\section*{Zero bow of an AlGaN/GaN stack on 4H-SiC, inferred from curvature readings}

The bow of a cooled wafer is set by the strains built into its layers during growth and by the thermal mismatch added during cooling. On this page we infer both from seven curvature readings of one calibration run, predict the GaN thicknesses that leave the wafer flat, and carry the reading errors through to that prediction.

\subsection*{Premises and signs}

A free circular substrate of thickness $h_s$ and radius $R$ is flat before growth. It carries laterally uniform, firmly bonded layers $i$ of thickness $h_i$, all grown at $T_g$ and then cooled to $T_r$. We assume linear elasticity, small deflections, no external load and a uniform wafer temperature at each reading, and we leave out edge effects. Material once deposited neither relaxes plastically nor cracks. We work in the thin-film limit, that is, to lowest order in $\sum_i h_i/h_s$ and $\sum_i M_ih_i/(M_sh_s)$, where $M_i$ and $M_s$ are the biaxial moduli of the layers and the substrate.

Strain is positive in tension. The curvature $\kappa$ is positive when the coated face is concave, and the bow $b=\kappa R^2/2$ is the height of the rim above the centre with that face up.

All crystals are taken as hexagonal, with the $c$ axis along the wafer normal. Under an equal biaxial strain $\varepsilon$, zero normal stress requires $2C_{13}\varepsilon+C_{33}\varepsilon_{zz}=0$. The in-plane stress is then $M\varepsilon$, with
\begin{equation}
M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
\label{eq:modulus}
\end{equation}

\subsection*{The zero-bow condition}

Layers with mean elastic strains $\varepsilon_i$ exert a force per unit length $F=\sum_i M_ih_i\varepsilon_i$. Let $\zeta$ be the height above the midplane of the substrate, whose elastic strain is $\varepsilon_c-\kappa\zeta$. In the thin-film limit $F$ acts at $\zeta=h_s/2$, so the balances of force and moment read
\begin{equation}
M_sh_s\varepsilon_c+F=0,\qquad -\frac{M_sh_s^3}{12}\,\kappa+\frac{h_s}{2}\,F=0 .
\end{equation}
The second gives Stoney's formula,
\begin{equation}
\kappa=\frac{6}{M_sh_s^2}\sum_i M_ih_i\varepsilon_i .
\label{eq:stoney}
\end{equation}
The elastic strain of the substrate surface is $\varepsilon_c-\kappa h_s/2=-4F/(M_sh_s)$. Passed back to the layers, it would change $F$ by a fraction of magnitude $4\sum_i M_ih_i/(M_sh_s)$, which vanishes in the thin-film limit.

Let $e_i$ be the elastic in-plane strain of layer $i$ at $T_g$, averaged over its thickness. Let $\alpha_i$ and $\alpha_s$ be the in-plane expansion coefficients, averaged between $T_r$ and $T_g$, and write $\Delta T=T_g-T_r$. On cooling, the bonded layer follows the substrate through a total strain $-\alpha_s\Delta T$. Its own thermal contraction supplies $-\alpha_i\Delta T$, and the remainder is elastic:
\begin{equation}
\varepsilon_i(T_r)=e_i+\theta_i,\qquad \theta_i=(\alpha_i-\alpha_s)\,\Delta T .
\end{equation}
By Eq.~\eqref{eq:stoney}, with the moduli taken at $T_r$, the cooled wafer is flat when
\begin{equation}
\boxed{\;\sum_i M_ih_i\left[e_i+(\alpha_i-\alpha_s)(T_g-T_r)\right]=0\;}
\label{eq:zero}
\end{equation}

\subsection*{The model stack and the data}

The substrate has $h_s=500\,\mu$m and $R=50$ mm. Layer 1 is an AlN nucleation layer with $h_1=100$ nm, layer 2 is GaN of thickness $h$, and layer 3 is an AlGaN barrier with $h_3=25$ nm. The temperatures are $T_g=1300$ K and $T_r=300$ K.

For GaN we take the compiled values $C_{11}=390$ GPa and $C_{33}=398$ GPa (Oses 2018). With the assumed values $C_{12}=140$ GPa and $C_{13}=100$ GPa, Eq.~\eqref{eq:modulus} gives $M_2=480$ GPa. We also assume $M_1=450$ GPa, $M_3=470$ GPa and $M_s=600$ GPa, and we treat all moduli as independent of temperature. The results below therefore belong to this model stack.

Three further assumptions fix the unknowns.
\begin{itemize}
\item GaN deposited at height $z$ above the nucleation layer has the growth strain $s+gz$, so that $e_2=s+gh/2$.
\item The barrier is coherent with the GaN surface. If its growth strain is $e_3$ on the calibration wafer, whose GaN thickness is $H$, then it is $e_3+g(h-H)$ on GaN of thickness $h$.
\item The three layers share one thermal strain, $\theta_i=\theta=\Delta\alpha\,\Delta T$.
\end{itemize}

The readings below are made for this exercise and rounded as data are. The GaN is read in steps of $d=0.5\,\mu$m up to $H=4d$. Each reading has an independent error of zero mean and standard deviation $\sigma=0.5$ km$^{-1}$, rounding included. Thicknesses and temperatures are taken as free of random error.

\begin{center}
\begin{tabular}{llr}
\hline
Reading & State of the wafer & $\kappa$ (km$^{-1}$)\\
\hline
$k_0$ & $T_g$, nucleation layer complete & $3.0$\\
$k_1$ & $T_g$, $0.5\,\mu$m of GaN & $-18.4$\\
$k_2$ & $T_g$, $1.0\,\mu$m of GaN & $-29.5$\\
$k_3$ & $T_g$, $1.5\,\mu$m of GaN & $-33.6$\\
$k_4$ & $T_g$, $2.0\,\mu$m of GaN & $-27.8$\\
$k_5$ & $T_g$, barrier complete & $-24.5$\\
$k_6$ & $T_r$, complete stack & $13.7$\\
\hline
\end{tabular}
\end{center}

The last reading corresponds to a bow of $17.1\,\mu$m. The problem is to find $e_1$, $s$, $g$, $e_3$ and $\Delta\alpha$, then the values of $h$ that satisfy Eq.~\eqref{eq:zero}, each with its standard deviation.

\subsection*{Inverting the readings}

We measure the stiffness of each layer against that of one GaN step:
\begin{equation}
\Lambda=\frac{6M_2d}{M_sh_s^2},\qquad m_1=\frac{M_1h_1}{M_2d},\qquad m_3=\frac{M_3h_3}{M_2d},\qquad m=m_1+4+m_3 .
\end{equation}
Here $\Lambda=9.59$ m$^{-1}$, $m_1=0.188$, $m_3=0.0490$ and $m=4.24$. With $y=z/d$, Eq.~\eqref{eq:stoney} gives the curvature during GaN growth as
\begin{equation}
\kappa_g(y)=\Lambda\left(m_1e_1+sy+\tfrac12\,gd\,y^2\right).
\label{eq:growth}
\end{equation}
Error-free readings would obey
\begin{equation}
k_j=\kappa_g(j)\quad(j=0,\dots,4),\qquad k_5=\kappa_g(4)+\Lambda m_3e_3,\qquad k_6=k_5+\Lambda m\theta .
\label{eq:forward}
\end{equation}

The unknowns $e_3$ and $\theta$ are absent from the first five readings, so a least-squares fit uses them to match $k_5$ and $k_6$ without residual. What remains is the fit of a parabola to $k_0,\dots,k_4$. With $x=y-2$ we write it as
\begin{equation}
\kappa_g=c_0+c_1x+c_2(x^2-2).
\label{eq:parabola}
\end{equation}
The functions $1$, $x$ and $x^2-2$ are orthogonal on the points $x=-2,\dots,2$, with squared norms $5$, $10$ and $14$. Each coefficient is therefore a projection of the data:
\begin{equation}
\begin{aligned}
c_0&=\tfrac15\,(k_0+k_1+k_2+k_3+k_4)=-21.26\ \mathrm{km}^{-1},\\
c_1&=\tfrac1{10}\,(-2k_0-k_1+k_3+2k_4)=-7.68\ \mathrm{km}^{-1},\\
c_2&=\tfrac1{14}\,(2k_0-k_1-2k_2-k_3+2k_4)=4.39\ \mathrm{km}^{-1}.
\end{aligned}
\label{eq:coeff}
\end{equation}
The sum of squared residuals divided by $\sigma^2$ is $\chi^2=2.3$. Its expectation for seven readings and five linear parameters is $2$.

Equating the value, slope and second derivative of Eqs.~\eqref{eq:growth} and \eqref{eq:parabola} at $y=0$ gives $e_1$, $s$ and $g$, and Eq.~\eqref{eq:forward} gives the other two unknowns:
\begin{equation}
\begin{gathered}
e_1=\frac{c_0-2c_1+2c_2}{\Lambda m_1},\qquad s=\frac{c_1-4c_2}{\Lambda},\qquad g=\frac{2c_2}{\Lambda d},\\
e_3=\frac{k_5-c_0-2c_1-2c_2}{\Lambda m_3},\qquad \Delta\alpha=\frac{\theta}{\Delta T}=\frac{k_6-k_5}{\Lambda m\,\Delta T}.
\end{gathered}
\label{eq:inverse}
\end{equation}

\subsection*{Errors of the parameters}

Projections of independent errors of equal variance onto orthogonal vectors are uncorrelated. The five quantities $c_0$, $c_1$, $c_2$, $k_5$, $k_6$ are thus mutually uncorrelated, with variances $\sigma^2/5$, $\sigma^2/10$, $\sigma^2/14$, $\sigma^2$, $\sigma^2$. The variance of a linear combination of them is the sum of these variances times the squared coefficients. For $\Lambda s$ this gives $\sigma^2(1/10+16/14)=87\sigma^2/70$, and the other entries follow from Eq.~\eqref{eq:inverse} in the same way.

\begin{center}
\begin{tabular}{lll}
\hline
Parameter & Standard deviation & Result\\
\hline
$e_1$ & $\sqrt{31/35}\;\sigma/(\Lambda m_1)$ & $(0.160\pm0.026)$ \%\\
$s$ & $\sqrt{87/70}\;\sigma/\Lambda$ & $(-0.263\pm0.006)$ \%\\
$g$ & $\sqrt{2/7}\;\sigma/(\Lambda d)$ & $(0.183\pm0.006)$ \% per $\mu$m\\
$e_3$ & $\sqrt{66/35}\;\sigma/(\Lambda m_3)$ & $(0.71\pm0.15)$ \%\\
$\Delta\alpha$ & $\sqrt2\;\sigma/(\Lambda m\,\Delta T)$ & $(0.940\pm0.017)$ ppm/K\\
\hline
\end{tabular}
\end{center}

The GaN starts in compression, its growth strain rises with height, and cooling adds tension. The barrier has the smallest weight and the largest strain error. The parameters are correlated because they share coefficients: $\Lambda s$ and $\Lambda gd$ have the covariance $-8\sigma^2/14$, so the correlation coefficient of $s$ and $g$ is $-\sqrt{80/87}=-0.959$.

\subsection*{The GaN thickness for zero bow}

Consider a new wafer grown in the same way, with $h=H+ud$, so that the GaN ends at $y=u+4$. Its curvature after cooling is
\begin{equation}
\kappa_r=\Lambda\left[m_1(e_1+\theta)+y\left(s+\tfrac12\,gd\,y+\theta\right)+m_3(e_3+gd\,u+\theta)\right].
\label{eq:stack}
\end{equation}
The bracket is the sum in Eq.~\eqref{eq:zero} divided by $M_2d$. On inserting Eq.~\eqref{eq:inverse}, both $\Lambda$ and $c_0$ cancel:
\begin{equation}
\kappa_r(u)=k_6+u\left[c_1+c_2(u+4+2m_3)+\frac{k_6-k_5}{m}\right].
\label{eq:predict}
\end{equation}
This is the quadratic $c_2u^2+Bu+k_6$, with the roots
\begin{equation}
u_\pm=\frac{-B\pm\sqrt D}{2c_2},\qquad B=c_1+(4+2m_3)c_2+\frac{k_6-k_5}{m},\qquad D=B^2-4c_2k_6 .
\end{equation}
The data give $B=19.31$ km$^{-1}$ and $\sqrt D=11.51$ km$^{-1}$. Hence $u_+=-0.889$ and $u_-=-3.51$, and both thicknesses $h_\pm=H+u_\pm d$ lie inside the measured range $0<h<H$.

The curvature $\kappa_r$ predicted for the cooled stack is compared below with the parabola $\kappa_g$ fitted to the readings during growth, both against the GaN thickness, for $h_1=100$ nm and $h_3=25$ nm. The barrier and the cooling lift $\kappa_r$ above $\kappa_g$ by an amount that grows with $h$, so that it passes through the reading $k_6$ at $h=H$. The cooled wafer is convex between $h_-=0.243\,\mu$m and $h_+=1.555\,\mu$m and concave on either side.

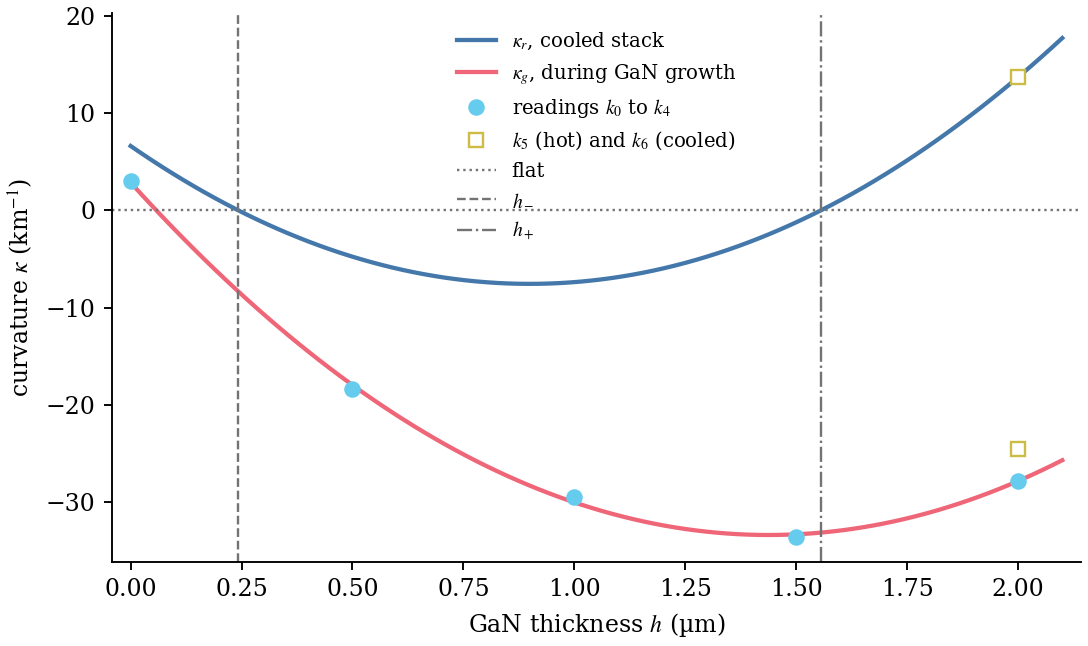

At $h_+$ the terms of Eq.~\eqref{eq:zero} are $114.1$ N/m for the nucleation layer, $-199.3$ N/m for the GaN and $85.2$ N/m for the barrier. The flat wafer is thus still stressed: its GaN strain at $T_r$ runs from $-0.169$ \% at the bottom to $0.115$ \% at the top. Cooling adds the curvature $\Lambda(m+u_+)\theta$, so this wafer must leave the growth step convex, with $\kappa=-30.2$ km$^{-1}$.

\subsection*{Random error of the zero-bow thickness}

The slope of Eq.~\eqref{eq:predict} at its roots is $2c_2u_\pm+B=\pm\sqrt D$. To first order, a change $\delta\kappa_r$ of the predicted curvature therefore moves a root by
\begin{equation}
\delta h_\pm=\mp\,\frac{d}{\sqrt D}\,\delta\kappa_r(u_\pm).
\label{eq:shift}
\end{equation}
Equation~\eqref{eq:predict} is linear in the uncorrelated quantities $c_1$, $c_2$, $k_5$ and $k_6$. Its variance is $\sigma^2V(u)$, where the four terms follow in that order:
\begin{equation}
V(u)=\frac{u^2}{10}+\frac{u^2(u+4+2m_3)^2}{14}+\frac{u^2}{m^2}+\left(1+\frac um\right)^2 .
\label{eq:variance}
\end{equation}
At $u=0$ we have $V=1$, since the prediction there is the reading $k_6$ itself. The standard deviation of a root is $\sigma d\sqrt{V(u_\pm)/D}$, which gives
\begin{equation}
h_+=(1.555\pm0.025)\ \mu\mathrm{m},\qquad h_-=(0.243\pm0.033)\ \mu\mathrm{m}.
\end{equation}
For a wafer grown to the estimated $h_+$, the residual bow has the standard deviation $\tfrac12R^2\sigma\sqrt{V(u_+)}=0.72\,\mu$m.

Inserting the five tabulated errors into Eq.~\eqref{eq:stack} as if they were independent would replace $V$ by
\begin{equation}
V_{\mathrm{ind}}=\frac{31}{35}+\frac{87}{70}\,y^2+\frac27\left(\frac{y^2}{2}+m_3u\right)^2+\frac{66}{35}+2\left(1+\frac um\right)^2 .
\end{equation}
At $h_+$ this overstates the standard deviation by a factor of $4.1$. It omits the covariances, among them the negative one between $s$ and $g$, whose errors partly cancel in Eq.~\eqref{eq:stack}.

\subsection*{Systematic errors}

\paragraph{Scale.} Let all readings carry a relative gain error $\gamma$, and let the values used for $M_s$ and $h_s$ be off by $\delta M_s$ and $\delta h_s$. By Eq.~\eqref{eq:inverse}, each parameter changes to first order by the fraction $\gamma+\delta M_s/M_s+2\,\delta h_s/h_s$. The roots do not move, because Eq.~\eqref{eq:predict} contains neither $M_s$ nor $h_s$, and the gain multiplies it as a whole.

\paragraph{Zero point.} An instrument offset $\beta$ common to all readings leaves $c_1$, $c_2$ and $k_6-k_5$ unchanged, so $\delta\kappa_r=\beta$. For an assumed $\beta=1$ km$^{-1}$, Eq.~\eqref{eq:shift} moves the estimate of $h_+$ by $-43$ nm, which exceeds its random error in magnitude. The offset is absorbed by $c_0$ and leaves $\chi^2$ unchanged, so the fit cannot reveal it. A reading of the bare, flat substrate measures it.

\paragraph{Layer moduli.} These enter Eq.~\eqref{eq:predict} through the weights $m_1$ and $m_3$:
\begin{equation}
\delta\kappa_r=2uc_2\,\delta m_3-\frac{u\,(k_6-k_5)}{m^2}\,(\delta m_1+\delta m_3).
\end{equation}
An assumed increase of 10 \% in $m_1$ moves the estimate of $h_+$ by $-1.5$ nm, and the same relative increase in $m_3$ moves it by $1.3$ nm. Each shift is less than a tenth of the random error.

\paragraph{Unequal expansion coefficients.} If the $\theta_i$ differ, the cooling step measures the weighted mean $\theta=(m_1\theta_1+4\theta_2+m_3\theta_3)/m$. A change of GaN thickness acts through $\theta_2$, so the true curvature exceeds Eq.~\eqref{eq:predict} by $\Lambda u(\theta_2-\theta)$. For $\alpha_1=\alpha_3=\alpha_2+\eta$ this is
\begin{equation}
\delta\kappa_r=-\Lambda u\,\frac{m_1+m_3}{m}\,\eta\,\Delta T .
\end{equation}
With an assumed $\eta=0.5$ ppm/K, the true zero-bow thickness lies $10$ nm below the estimate $h_+$, within its standard deviation of $25$ nm.